Dear colleague,

The first estimate below, for the growth of a protrusion during cadmium plating at the limiting current, is wrong: it puts the applied current into the time constant.

The model. Cd²⁺ takes n = 2 electrons to form compact metal of molar volume V_m; F is Faraday's constant. Ions of bulk concentration c_b and diffusivity D arrive by quasi-steady, one-dimensional diffusion to tip and base separately, and their surface concentration is zero. The diffusion layer ends at a plane a fixed distance δ above the advancing base. An isolated protrusion has height h ≪ δ, initially h₀. Current densities are cathodic magnitudes. Whatever part of the applied current density i_app cadmium does not take evolves hydrogen, which is assumed to leave δ unchanged.

I assume V_m = 13 cm³/mol, D = 7 × 10⁻⁶ cm²/s, δ = 50 µm and h₀ = 100 nm, so the results are the model's. You plate for t = 2400 s with c_b = 100 mol/m³ and i_app = 80 mA/cm².

The wrong attempt. By Faraday's law the base rises at

v = V_m i_app/(nF).   (1, wrong)

Flux is inversely proportional to diffusion length, so the tip rises at vδ/(δ − h). The difference is dh/dt = vh/(δ − h) ≈ vh/δ, giving exponential growth with the time constant

τ_w = nFδ/(V_m i_app) = 928 s   (wrong)

and a final height h_w = 1330 nm.

The symptom. Ask what surface concentration c_s would let cadmium carry this current. Fick's law requires i_app = nFD(c_b − c_s)/δ, or

c_s = c_b(1 − i_app/i_L), where i_L = nFDc_b/δ.

Here the limiting current density i_L is 27.0 mA/cm², so c_s = −196 mol/m³. A negative concentration means that the attempt deposits metal faster than diffusion can deliver it.

The faulty line. Equation (1) counts all the charge as metal. Cadmium takes only the fraction i_L/i_app = 0.338; the rest makes hydrogen.

The mended derivation. The concentration falls linearly from c_b to zero over a distance δ at the base and δ − h at the tip. The molar fluxes are therefore Dc_b/δ and Dc_b/(δ − h). Multiplying by V_m and subtracting,

dh/dt = V_m Dc_b h/[δ(δ − h)].   (2)

For h ≪ δ this becomes dh/dt = h/τ, so

h = h₀ exp(t/τ), τ = δ²/(V_m Dc_b) = nFδ/(V_m i_L).   (3)

At fixed δ, raising i_app beyond i_L leaves τ unchanged. Since the base gains a thickness L = V_m i_L t/(nF), equation (3) also reads h = h₀ exp(L/δ), which you can test from the deposit thickness without knowing the current efficiency.

The size of the error. The correct time constant is τ = 2750 s, so τ_w is too short by the factor i_app/i_L = 2.96. The correct final height is 240 nm, and the slip overestimates it by the factor

h_w/h = exp[(i_app/i_L − 1)t/τ] = 5.55.

Linearisation cannot account for this gap. Integrating (2) as it stands gives t/τ = ln(h/h₀) − (h − h₀)/δ, which raises the height from (3) by just 0.28%. The slip's error vanishes when i_app = i_L; for any larger applied current, the factor h_w/h grows exponentially with plating time.

The wrong height and the mended height (3) are compared in the figure over your plating run, at i_app = 80 mA/cm² and c_b = 100 mol/m³. On the logarithmic axis both are straight lines from h₀ = 100 nm, but the wrong one is 2.96 times as steep and ends at 1330 nm instead of 240 nm. The solution of (2) without linearisation cannot be told apart from (3) on this scale.

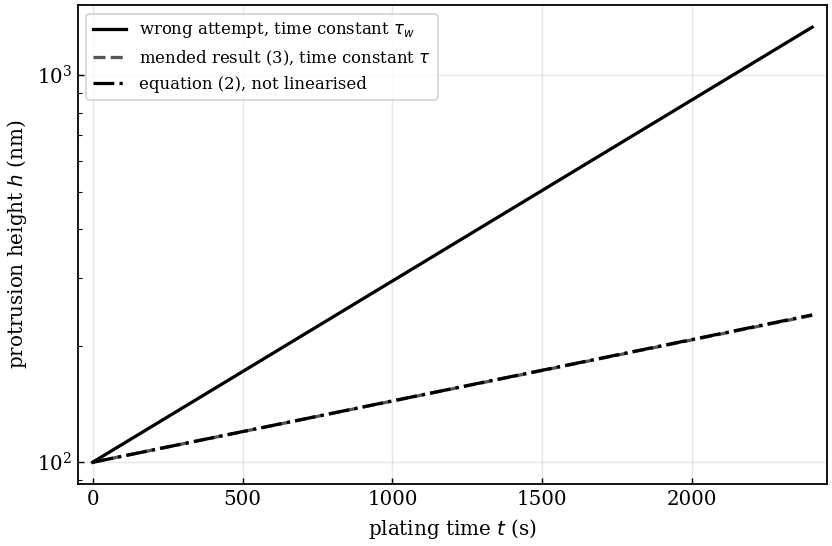

With best wishes,
your colleague in theory